Volume recombination and the similarity law for capacitive discharges

Let a capacitive discharge have gas density N, drive frequency f and voltage V(t). A second discharge has all lengths multiplied by k, N and f divided by k, and the same voltage amplitude. The similarity law states that electron energies are then equal at corresponding points and phases, while charged-particle density and current density are divided by k². One premise is that every volume collision is linear in the charged-particle distributions. Electron-ion recombination violates it.

Where linearity enters

Take an electrostatic discharge in a uniform gas at rest with fixed temperature. For a species of charge q and mass m, the distribution F(x, v, t) obeys

∂F/∂t + v·∂F/∂x + (q/m) E·∂F/∂v = N C[F].   (1)

Here C is linear in the set of charged-particle distributions and contains two-body collisions with the gas, ionization included. The field follows from Poisson's equation, ∇·E = ρ/ε₀. At the surfaces, the returning distribution is a linear function of the arriving ones, with fixed coefficients.

Mark the larger discharge by a prime and try

F′(x, v, t) = k⁻² F(x/k, v, t/k),   E′(x, t) = k⁻¹ E(x/k, t/k).   (2)

Each derivative in x or t supplies a factor 1/k, as does the field in the force term. The left side of (1) is therefore multiplied by k⁻³. The right side acquires k⁻¹ from N and k⁻² from F, again k⁻³. Both sides of Poisson's equation acquire k⁻², the surface relations are unchanged, and the voltage, field times length, is preserved. Corresponding initial states thus evolve into corresponding discharges. The velocity distribution keeps its shape, and the density scales as k⁻². The particle current density scales as k⁻², and so does the displacement current density ε₀ ∂E/∂t.

Now add recombination. Its loss term is a product of an electron and an ion distribution, so under (2) it acquires k⁻⁴ instead of k⁻³. Dividing the whole equation by k⁻³ leaves the recombination term with a factor 1/k. Hence the larger discharge corresponds to one of the original size in which the recombination coefficient α has been replaced by α/k. The law fails because these two discharges have different effective recombination coefficients.

The first correction to the electron temperature

To obtain the correction explicitly, consider a plane discharge of gap L with one positive ion species, no negative ions, and a quasineutral plasma whose density n is steady. The sheath thickness is set to zero in the particle balance, so n = 0 at both electrodes. The electrons are Maxwellian with uniform temperature T, expressed in energy units. The ions are cold and much less mobile than the electrons, which gives the ambipolar diffusion coefficient D = μT/e, where μ is the ion mobility and μN is constant. The balance is

D d²n/dx² + νn − αn² = 0,   ν = N K(T),   (3)

with the model ionization coefficient K = K₀ exp(−ℰ/T) and constant K₀, ℰ and α.

Let n₀ be the central density, u = n/n₀ and ξ = x/L, with ξ = 0 at the centre. Then

u″ + λu − βu² = 0,   u(±1/2) = 0,   u(0) = 1,   (4)

λ = νL²/D,   β = αn₀L²/D.

Without recombination, u = cos πξ and λ = π². For nonzero β, multiply (4) by cos πξ and integrate across the gap. Two integrations by parts, whose boundary terms vanish, give

(λ − π²) ∫ u cos πξ dξ = β ∫ u² cos πξ dξ.   (5)

To first order in β, u may be replaced by cos πξ in both integrals. They become 1/2 on the left and 4/(3π) on the right, so

λ = π² + 8β/(3π) + O(β²).   (6)

Ionization must replace the pairs lost in the volume as well as those lost to the electrodes, hence the positive sign.

Substituting ν and D into λ gives

λ = (NL)² e K(T)/(μN T).   (7)

Since NL and μN are the same in both discharges, λ can change through T alone. Let T* be the temperature at β = 0. The logarithmic slope of K/T at T* is

s = d ln(K/T)/d ln T = ℰ/T* − 1.   (8)

Under the scaling, n₀ is divided by k², L² is multiplied by k², and D is multiplied by k at leading order. Thus β becomes β₁/k, where β₁ belongs to the original discharge. Equations (6) to (8) yield

(T_k − T*)/T* = 8β₁/(3π³sk) + O(β₁²).   (9)

The original discharge is the case k = 1. The change of temperature on scaling is therefore

(T_k − T₁)/T* = −[8β₁/(3π³s)] (1 − 1/k) + O(β₁²).   (10)

For k > 1 and s > 0 the larger discharge has the cooler electrons. The mean energy of Maxwellian electrons is 3T/2, so it has the same relative shift.

At fixed voltage, recombination may also alter n₀. If that relative change is of order β, it alters β itself at order β². The condition λ = π² contains no density, so (10) is unaffected at first order. The density change itself would require the electron energy balance and is not determined by (3).

Hydrogen from 1 Torr to 0.5 Torr

At fixed gas temperature, pressure is proportional to N, so k = 2. Let the original gap be 2 cm and the frequency 13.56 MHz. The scaled values are 4 cm and 6.78 MHz.

The following parameters are assumed for a model hydrogen discharge: T* = 2 eV, ℰ = 15 eV, α = 2 × 10⁻⁸ cm³/s and, at the original pressure, μ = 10⁴ cm²/(V s) and n₀ = 2 × 10¹⁰ cm⁻³. They give D = 20000 cm²/s, β₁ = 0.0800 and s = 6.50.

Quantity | Original | Scaled
Leading central density (cm⁻³) | 2 × 10¹⁰ | 5.00 × 10⁹
Recombination parameter β | 0.0800 | 0.0400
First-order rise of λ above π² (percent) | 0.688 | 0.344
First-order rise of T above T* (meV) | 2.12 | 1.06

The electron temperature, which the similarity law leaves unchanged, falls by 1.06 meV on scaling, or 0.0529 percent of T*.

The first-order result can be tested against the nonlinear balance. Multiplying (4) by u′ and integrating from the centre gives

u′² = λ(1 − u²) − (2β/3)(1 − u³).   (11)

With u = sin θ, the half-gap condition becomes

1/2 = ∫₀^{π/2} dθ / √[λ − (2β/3)(1 + sin θ + sin² θ)/(1 + sin θ)].   (12)

Now let both λ and β vary with T, while the central densities keep the values in the table. Solving (12) for the two temperatures gives a fall of 1.05 meV, against 1.06 meV from (10). For these assumed parameters, recombination therefore changes the electron temperature between the two discharges by 0.0527 percent of T*.

How far does the first-order result hold when the original plasma is denser? The plot shows the fall of the electron temperature on scaling against the original central density n₀, from (10) and from (12), for k = 2 with the original gap of 2 cm, T* = 2 eV and all other parameters held at the values above. The two curves agree at low density, but as n₀ rises (10) increasingly overestimates the fall.

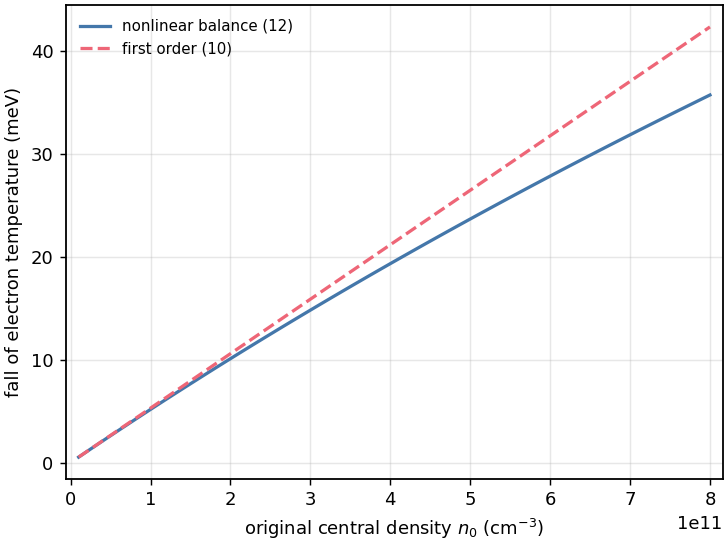

